# Soret correction to the aluminium fraction of AlGaAs

In $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ grown under transport control, $x$ follows from the ratio of two fluxes through the gas film above the wafer. The wafer is hotter than the gas, so each flux has a part driven by the mole fraction gradient and a part driven by the temperature gradient. The second part is thermal diffusion, or the Soret effect. This derivation gives both fluxes in closed form, and from them the film composition.

## Premises and conventions

The coordinate $z$ runs from the outer edge of the film, $z=0$, to the wafer, $z=L$. A flux is positive when it points towards the wafer. Species A carries aluminium and species B carries gallium, one metal atom per molecule.

1. The film is steady and one-dimensional. There is no net molar flow across it and no gas-phase reaction within it.
2. Both species are dilute, with mole fractions $y_i\ll 1$ in the carrier gas.
3. Temperature is linear in $z$, from $T_0$ at the outer edge to $T_s>T_0$ at the wafer.
4. With $c$ the total molar concentration and $D_i$ the diffusivity of species $i$ in the carrier, $cD_i=c_0D_{i0}(T/T_0)^s$. The subscript 0 denotes values at $T_0$, and both species share the exponent $s$. For an ideal gas at constant pressure, $c\propto 1/T$, so this means $D_i\propto T^{1+s}$.
5. The thermal diffusion factor $b_i$ of each species is constant. A positive $b_i$ drives the species towards the cold side.
6. The outer mole fraction is $y_i(0)=y_{i0}$. The wafer is a perfect sink, $y_i(L)=0$, and every metal atom that arrives takes a group III site.

With these conventions the molar flux of either species is

$$J=-cD\left(\frac{dy}{dz}+b\,y\,\frac{d\ln T}{dz}\right).$$

The general thermal diffusion term contains $y(1-y)$, which premise 2 reduces to $y$. The species index is dropped until the two fluxes are compared.

## Step 1: use temperature as the coordinate

Define

$$\theta=\frac{T}{T_0},\qquad g=\frac{T_s}{T_0}>1.$$

Premise 3 gives $\theta=1+(g-1)z/L$, so

$$\frac{d}{dz}=\frac{g-1}{L}\frac{d}{d\theta}.$$

Since $d\ln T/d\theta=1/\theta$, the flux becomes

$$J=-\frac{c_0D_0(g-1)}{L}\,\theta^s\left(\frac{dy}{d\theta}+\frac{b\,y}{\theta}\right).$$

## Step 2: combine the two driving forces

The product rule gives

$$\frac{d}{d\theta}\left(\theta^b y\right)=\theta^b\left(\frac{dy}{d\theta}+\frac{b\,y}{\theta}\right).$$

The bracket in the flux is therefore $\theta^{-b}$ times a single derivative. Rearranging,

$$\frac{d}{d\theta}\left(\theta^b y\right)=-\frac{JL}{c_0D_0(g-1)}\,\theta^{b-s}.$$

## Step 3: integrate across the film

Premise 1 makes $J$ independent of position, so it comes out of the integral. At $\theta=1$ the quantity $\theta^b y$ equals $y_0$, and at $\theta=g$ it is zero. Hence

$$y_0=\frac{JL}{c_0D_0(g-1)}\int_1^g\theta^{b-s}\,d\theta.$$

Set $m=1+b-s$. For $m\neq0$,

$$I(m)=\int_1^g\theta^{m-1}\,d\theta=\frac{g^m-1}{m}.$$

Solving for the flux gives

$$\boxed{J=\frac{c_0D_0y_0}{L}\,\Phi(m),\qquad \Phi(m)=\frac{g-1}{I(m)}=\frac{(g-1)\,m}{g^m-1}}$$

At $m=0$ the integral is $\ln g$, so $\Phi(0)=(g-1)/\ln g$, which is also the limit of the boxed formula.

Integrating from 1 to a general $\theta$ instead gives the profile

$$y(\theta)=y_0\,\theta^{-b}\,\frac{g^m-\theta^m}{g^m-1}.$$

It satisfies both boundary conditions. Substituting it into the flux expression of Step 1 returns the same $J$ at every $\theta$.

## Step 4: turn fluxes into composition

By premise 6, aluminium and gallium fill the group III sites in proportion to their fluxes:

$$\frac{x}{1-x}=\frac{J_A}{J_B}.$$

The film thickness $L$ and the concentration $c_0$ are common to both species and cancel:

$$\boxed{\frac{x}{1-x}=\frac{y_{A0}}{y_{B0}}\,\frac{D_{A0}}{D_{B0}}\,S,\qquad S=\frac{\Phi(m_A)}{\Phi(m_B)}}$$

Here $m_i=1+b_i-s$. If both thermal diffusion factors are zero, then $m_A=m_B$ and $S=1$. Thus $S$ is the Soret correction to the group III distribution.

For recipe design, let $f=y_{A0}/(y_{A0}+y_{B0})$ be the aluminium fraction of the group III feed, and let $K=(D_{A0}/D_{B0})S$. Then $x/(1-x)=Kf/(1-f)$. Solving for the feed needed to reach a chosen $x$ gives

$$f=\frac{x}{x+K(1-x)}.$$

## Step 5: direction and size of the correction

Differentiate $\ln I(m)$ with respect to $m$:

$$M(m)=\frac{d\ln I}{dm}=\frac{\int_1^g\theta^{m-1}\ln\theta\,d\theta}{\int_1^g\theta^{m-1}\,d\theta}=\frac{g^m\ln g}{g^m-1}-\frac1m.$$

This is the average of $\ln\theta$ over the film with weight $\theta^{m-1}$. Since $\ln\theta$ runs from 0 to $\ln g$, the average obeys $0<M<\ln g$.

Because $\Phi=(g-1)/I$, it follows that $d\ln\Phi/dm=-M<0$. Raising $b$ therefore lowers the flux to a hot wafer. For the flux ratio,

$$\ln S=\ln I(m_B)-\ln I(m_A)=\int_{m_A}^{m_B}M(m)\,dm.$$

Two consequences follow:

- If $b_A=b_B$, then $S=1$. Both fluxes change by the same factor, and the composition does not respond.
- If $b_B>b_A$, then $S>1$. Thermal diffusion multiplies the gallium flux by a smaller factor than the aluminium flux, and the film becomes richer in aluminium.

A second derivative gives the variance of $\ln\theta$ under the same weight:

$$M'(m)=\langle\ln^2\theta\rangle-\langle\ln\theta\rangle^2>0.$$

So $M$ increases with $m$. At $m=0$ the weight is $d\theta/\theta=d(\ln\theta)$, which is uniform in $\ln\theta$, and $M(0)=\tfrac12\ln g$. For $m_A\ge0$ and $b_B>b_A$, the integral for $\ln S$ then gives a quick bracket:

$$g^{(b_B-b_A)/2}<S<g^{\,b_B-b_A}.$$

## Step 6: effect of a carrier with smaller thermal diffusion factors

Let a change of carrier scale both factors together, $b_i=\lambda\beta_i$, with $\beta_B>\beta_A\ge0$ and $\lambda>0$. Keep $s$ and $g$ fixed. Substituting $m=1-s+\lambda\beta$ into the integral for $\ln S$ gives

$$\frac{\ln S}{\lambda}=\int_{\beta_A}^{\beta_B}M(1-s+\lambda\beta)\,d\beta.$$

The right side increases with $\lambda$ because $M$ is an increasing function. Halving both factors therefore reduces $\ln S$ to less than half. A carrier with smaller $b_i$ brings the composition closer to the value set by ordinary diffusion.

## Numerical illustration: AlGaAs in a nitrogen model

The gas enters the film at $T_0=$ 400 K, the wafer is at $T_s=$ 1000 K, and the pressure is 10000 Pa. The outer mole fractions are 3 × 10⁻⁵ for the aluminium species and 7 × 10⁻⁵ for the gallium species.

The nitrogen model uses these assumed parameters:

- film thickness $L=$ 10 mm
- exponent $s=$ 0.7
- diffusivities at $T_0$ of 1.4 cm²/s for aluminium and 1.2 cm²/s for gallium
- thermal diffusion factors $b_A=$ 0.3 and $b_B=$ 0.4

**Film factors.** The temperature ratio is $g=$ 2.50. The exponents are $m_A=$ 0.600 and $m_B=$ 0.700, which give $\Phi(m_A)=$ 1.228 and $\Phi(m_B)=$ 1.168.

**Fluxes.** The ideal gas law gives $c_0=P/(RT_0)=$ 3.01 mol/m³, where $P$ is the pressure and $R$ the gas constant. The boxed flux formula then gives

- $J_A=$ 1.55 × 10⁻⁶ mol/(m² s)
- $J_B=$ 2.95 × 10⁻⁶ mol/(m² s)

**Composition.** The correction is $S=$ 1.052. It lies inside the bracket of Step 5, whose ends are 1.047 and 1.096.

To show the effect of the smaller factors in the nitrogen model, the table adds two cases. One sets both factors to zero. The other is a reference model with both factors doubled, also an assumption. All other inputs stay the same.

| Case | $b_A$ | $b_B$ | $S$ | $x$ |
|---|---|---|---|---|
| No thermal diffusion | 0 | 0 | 1 | 0.333 |
| Nitrogen model | 0.3 | 0.4 | 1.052 | 0.345 |
| Reference model | 0.600 | 0.800 | 1.111 | 0.357 |

Thermal diffusion raises the aluminium fraction in both models, and by less in the nitrogen model.

The plot below shows $x$ against the wafer temperature for both models and for a variant of the nitrogen model with $b_B$ lowered to 0.2, below $b_A$; the feed and $T_0=$ 400 K are held fixed. A hotter wafer moves every curve further from the value without thermal diffusion. The film gains aluminium where $b_B>b_A$ and loses it in the variant, where $b_B<b_A$.

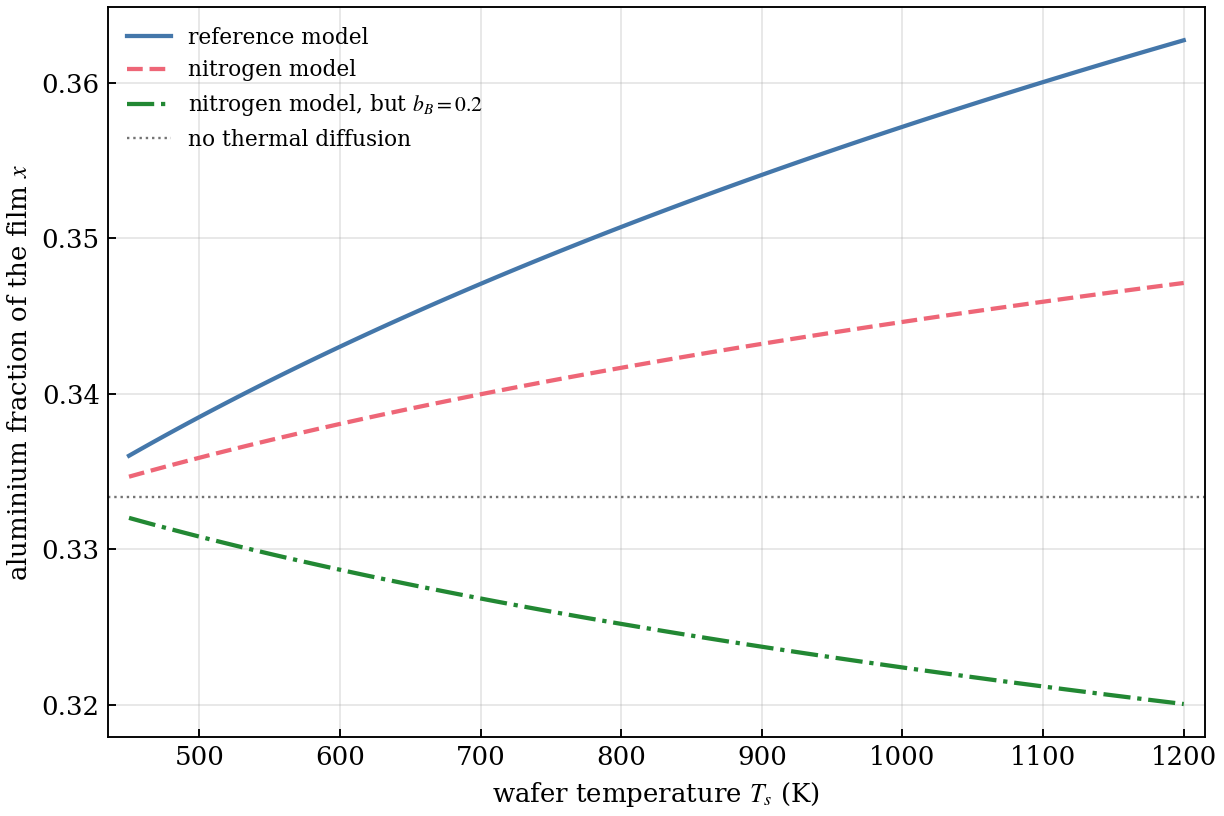

**Feed setting.** For a target of $x=$ 0.3 in the nitrogen model, $K=$ 1.227, and the required aluminium fraction of the group III feed is $f=$ 0.259.